\paragraph{What reacts, and how it is counted.}
GaAs (001) grows here from arsenic and gallium chloride in hydrogen by the overall reaction
\begin{equation}
\tfrac14\,\mathrm{As_4}+\mathrm{GaCl}+\tfrac12\,\mathrm{H_2}\rightleftharpoons \mathrm{GaAs(s)}+\mathrm{HCl}.
\label{eq:overall}
\end{equation}
All gases are ideal, and $p_i$ denotes the partial pressure divided by 1 bar. With $K$ the equilibrium constant of \eqref{eq:overall}, the saturation ratio is
\begin{equation}
S=\frac{K\,p_{\mathrm{As_4}}^{1/4}\,p_{\mathrm{GaCl}}\,p_{\mathrm{H_2}}^{1/2}}{p_{\mathrm{HCl}}}.
\label{eq:S}
\end{equation}
This $S$ belongs to one formula unit of GaAs. Doubling every coefficient in \eqref{eq:overall} would replace $S$ by $S^2$, so the rate law must be read with the reaction as written.

A surface site is in one of three states: vacant ($V$), holding an As atom ($A$), or holding an As atom with GaCl bound to it ($C$). The steps are
\begin{equation}
V+\tfrac14\mathrm{As_4}\rightleftharpoons A,\qquad
A+\mathrm{GaCl}\rightleftharpoons C,\qquad
C+\mathrm{H}\rightleftharpoons V+\mathrm{GaAs(s)}+\mathrm{HCl}.
\label{eq:steps}
\end{equation}
The last step leaves a bare Ga atom, which is the vacant site for the next As atom. Atomic hydrogen is in equilibrium with the gas, $\tfrac12\mathrm{H_2}\rightleftharpoons\mathrm{H}$, so the three steps add up to \eqref{eq:overall}. The net rate $R$ counts GaAs units per site and unit time.

\paragraph{The result.}
With $a=K_1p_{\mathrm{As_4}}^{1/4}$ and $g=K_2p_{\mathrm{GaCl}}$, where $K_1$ and $K_2$ are the equilibrium constants of the first two steps, and with the third step slow,
\begin{equation}
R=k\sqrt{p_{\mathrm{H_2}}}\;\frac{a g}{1+a+a g}\left(1-\frac1S\right).
\label{eq:R}
\end{equation}

\paragraph{First derivation: site statistics and affinity.}
Let $\beta=1/(k_BT)$, and let $f_A$ and $f_C$ be the free energies of a site in states $A$ and $C$, measured from the vacant site. Each gas has $\mu_i=\mu_i^\circ+k_BT\ln p_i$. Adsorption equilibrium gives an adsorbed As atom the chemical potential $\mu_{\mathrm{As_4}}/4$. For independent sites the grand partition function of one site is
\begin{equation}
\Xi=1+e^{\beta(\mu_{\mathrm{As_4}}/4-f_A)}+e^{\beta(\mu_{\mathrm{As_4}}/4+\mu_{\mathrm{GaCl}}-f_C)}=1+a+ag,
\end{equation}
where
\begin{equation}
K_1=e^{\beta(\mu^\circ_{\mathrm{As_4}}/4-f_A)},\qquad
K_2=e^{\beta(\mu^\circ_{\mathrm{GaCl}}+f_A-f_C)}.
\end{equation}
The quarter power thus comes from sharing one $\mathrm{As_4}$ molecule among four sites. The product $ag$ appears because GaCl needs an As atom beneath it. Each state has a probability equal to its term divided by $\Xi$:
\begin{equation}
\theta_V=\frac{1}{1+a+ag},\qquad \theta_A=\frac{a}{1+a+ag},\qquad \theta_C=\frac{ag}{1+a+ag}.
\label{eq:theta}
\end{equation}

For the slow step, transition state theory without recrossing is used. Let $f^\ddagger$ be the free energy of the activated complex on a site, with the reaction coordinate removed. Sites in state $C$ have $\mu_C=f_C+k_BT\ln\theta_C$, vacant sites have $\mu_V=k_BT\ln\theta_V$, and equilibrated hydrogen has $\mu_{\mathrm H}=\mu_{\mathrm{H_2}}/2$. The two one-way rates are
\begin{equation}
r_+=\frac{k_BT}{h}e^{\beta(\mu_C+\mu_{\mathrm{H_2}}/2-f^\ddagger)},\qquad
r_-=\frac{k_BT}{h}e^{\beta(\mu_V+\mu_{\mathrm{GaAs}}+\mu_{\mathrm{HCl}}-f^\ddagger)}.
\end{equation}
Inserting $\mu_C$ and $\mu_{\mathrm{H_2}}$ into the first gives
\begin{equation}
r_+=k\sqrt{p_{\mathrm{H_2}}}\,\theta_C,\qquad
k=\frac{k_BT}{h}e^{\beta(f_C+\mu^\circ_{\mathrm{H_2}}/2-f^\ddagger)}.
\end{equation}
From \eqref{eq:theta}, $\theta_C/\theta_V=ag$, hence $\mu_C=\mu_V+\mu_{\mathrm{As_4}}/4+\mu_{\mathrm{GaCl}}$. The vacant-site term then cancels in the ratio of the rates:
\begin{equation}
\frac{r_-}{r_+}=e^{-\beta\left(\mu_{\mathrm{As_4}}/4+\mu_{\mathrm{GaCl}}+\mu_{\mathrm{H_2}}/2-\mu_{\mathrm{GaAs}}-\mu_{\mathrm{HCl}}\right)}=\frac1S .
\end{equation}
The bracket is the affinity of \eqref{eq:overall}, equal to $k_BT\ln S$. All of it falls on the slow step because the other steps are at equilibrium. The difference $R=r_+-r_-$ is \eqref{eq:R}.

\paragraph{Second derivation: a cycle with finite rates.}
Now no adsorption equilibrium is imposed. A site jumps without memory around the cycle $V\to A\to C\to V$ with forward rates $u_1,u_2,u_3$ and reverse rates $d_1,d_2,d_3$. Arsenic arrives through a pool of As atoms in equilibrium with $\mathrm{As_4}$. Mass action then gives, at fixed temperature,
\begin{equation}
u_1\propto p_{\mathrm{As_4}}^{1/4},\quad u_2\propto p_{\mathrm{GaCl}},\quad u_3=k\sqrt{p_{\mathrm{H_2}}},\quad d_3\propto p_{\mathrm{HCl}},
\label{eq:mass}
\end{equation}
with $d_1$ and $d_2$ independent of pressure. In the steady state the gains and losses of $A$ and of $C$ balance:
\begin{equation}
u_1\theta_V+d_2\theta_C=(d_1+u_2)\theta_A,\qquad
u_2\theta_A+d_3\theta_V=(d_2+u_3)\theta_C .
\end{equation}
Eliminating $\theta_A$ gives the ratio $\theta_V:\theta_C$, and back-substitution gives $\theta_A$. The result is $\theta_V:\theta_A:\theta_C=N_V:N_A:N_C$ with
\begin{align}
N_V&=d_1d_2+d_1u_3+u_2u_3,\nonumber\\
N_A&=u_1d_2+u_1u_3+d_2d_3,\\
N_C&=u_1u_2+u_2d_3+d_1d_3.\nonumber
\end{align}
The net flux is the same through each step. Evaluated on the first step, it is
\begin{equation}
J=u_1\theta_V-d_1\theta_A=\frac{u_1u_2u_3-d_1d_2d_3}{N_V+N_A+N_C}.
\label{eq:J}
\end{equation}
By \eqref{eq:mass}, the ratio $d_1d_2d_3/(u_1u_2u_3)$ is a constant times $p_{\mathrm{HCl}}/(p_{\mathrm{As_4}}^{1/4}p_{\mathrm{GaCl}}p_{\mathrm{H_2}}^{1/2})$. At overall equilibrium $J=0$, so the ratio is 1 when $S=1$. This fixes the constant as $1/K$ and makes the ratio $1/S$ at all pressures.

Put $u_1=ad_1$ and $u_2=gd_2$, which are the definitions of $a$ and $g$ by rates. Then $d_3=agu_3/S$, and dividing \eqref{eq:J} above and below by $d_1d_2$ gives
\begin{equation}
J=\frac{R}{1+\varepsilon},\qquad
\varepsilon=\frac{u_3}{1+a+ag}\left[\frac{1+a+ag/S}{d_2}+\frac{g+(1+g)ag/S}{d_1}\right],
\label{eq:eps}
\end{equation}
with $R$ from \eqref{eq:R}. Let $d_1$ and $d_2$ grow without bound while $a$, $g$, $u_3$ and $S$ stay fixed. Then $\varepsilon\to0$ and $J\to R$.

\paragraph{Where HCl acts.}
In \eqref{eq:R}, HCl enters through $S$ alone. At fixed pressures of the other gases, $R$ falls linearly with $p_{\mathrm{HCl}}$, reaches zero at $S=1$ and is negative beyond it, which means etching. The reverse rate is proportional to $\theta_V$; the factor $\theta_C$ in front of $1/S$ results from $\theta_C=ag\,\theta_V$.

\paragraph{Reaction orders near equilibrium.}
Let $n_i=\partial\ln R/\partial\ln p_i$ with the other pressures fixed and $S>1$. Since $\mathrm d\ln(1-1/S)/\mathrm d\ln S=1/(S-1)$,
\begin{equation}
\begin{aligned}
n_{\mathrm{GaCl}}&=1-\theta_C+\frac1{S-1}, & n_{\mathrm{As_4}}&=\frac14\left(\theta_V+\frac1{S-1}\right),\\
n_{\mathrm{H_2}}&=\frac12\left(1+\frac1{S-1}\right), & n_{\mathrm{HCl}}&=-\frac1{S-1}.
\end{aligned}
\label{eq:orders}
\end{equation}
As $S\to1$ the terms in $1/(S-1)$ diverge, and the orders then reflect the stoichiometry of \eqref{eq:overall} rather than the coverages. A square-root dependence on hydrogen belongs to the one-way rate $r_+$ at fixed coverages, not to the net rate near equilibrium.

\paragraph{A model case at 1050 K.}
Take $p_{\mathrm{As_4}}=$ 0.0016, $p_{\mathrm{GaCl}}=$ 0.002, $p_{\mathrm{H_2}}=$ 0.81 and $p_{\mathrm{HCl}}=$ 0.005. The assumed model constants are $K_1=$ 2.5, $K_2=$ 1000, $K=$ 15 and $k=$ 10 s$^{-1}$. Then $a=$ 0.500, $g=$ 2, $\theta_C=$ 0.400 and $S=$ 1.08, so $S$ exceeds 1 by less than a tenth. The affinity $k_BT\ln S$ is 6.96 meV per GaAs unit.

The one-way rate is 3.60 s$^{-1}$ and the net rate is 0.267 s$^{-1}$. The orders from \eqref{eq:orders} are 13.1 in GaCl, 3.23 in $\mathrm{As_4}$, 6.75 in $\mathrm{H_2}$ and −12.5 in HCl. With assumed desorption rates $d_1=$ 1000 s$^{-1}$ and $d_2=$ 1000 s$^{-1}$, \eqref{eq:eps} gives $\varepsilon=$ 0.0259. These numbers belong to the model, not to measured GaAs growth.

Far from equilibrium the orders in GaCl, $\mathrm{H_2}$ and $\mathrm{As_4}$ level off towards 0.600, 1/2 and 0.100, while the order in HCl goes on falling in magnitude. The figure shows the magnitudes of the four orders from \eqref{eq:orders} against $S-1$, which is varied through $p_{\mathrm{HCl}}$ with the temperature and the other pressures held at the values of the model case, so that the coverages stay at $\theta_V=$ 0.400 and $\theta_C=$ 0.400. Towards $S=1$ all four rise as $1/(S-1)$, with the GaCl and HCl curves merging, and the model case lies in this region.

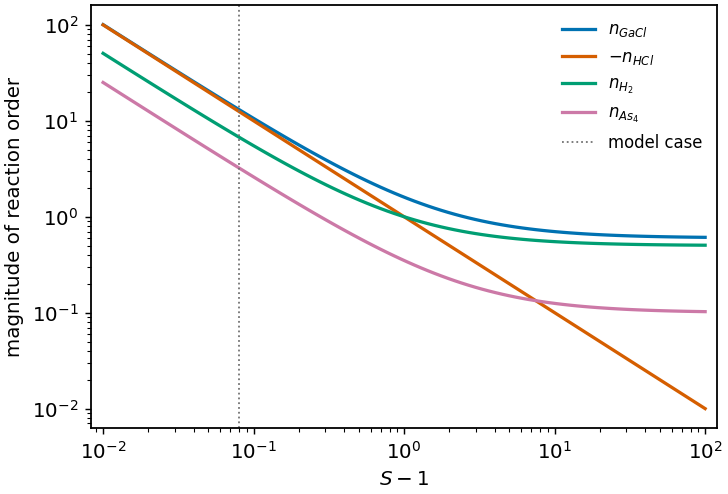

\paragraph{What each route assumes.}
Both routes assume ideal gases, equivalent and independent sites, GaCl binding on As alone, no sites blocked by hydrogen or HCl, and atomic hydrogen in equilibrium with $\mathrm{H_2}$.

The first route further assumes that both adsorption steps stay at equilibrium during growth, and that transition state theory holds for chlorine removal. It needs no path by which $\mathrm{As_4}$ delivers its atoms, since chemical potentials suffice.

The second route further assumes memoryless jumps, mass-action rates, an equilibrated pool of As atoms and a steady state. It uses neither a partition function nor an activated complex. Adsorption equilibrium is its limit of fast exchange, and \eqref{eq:eps} gives the correction when that exchange has a finite rate.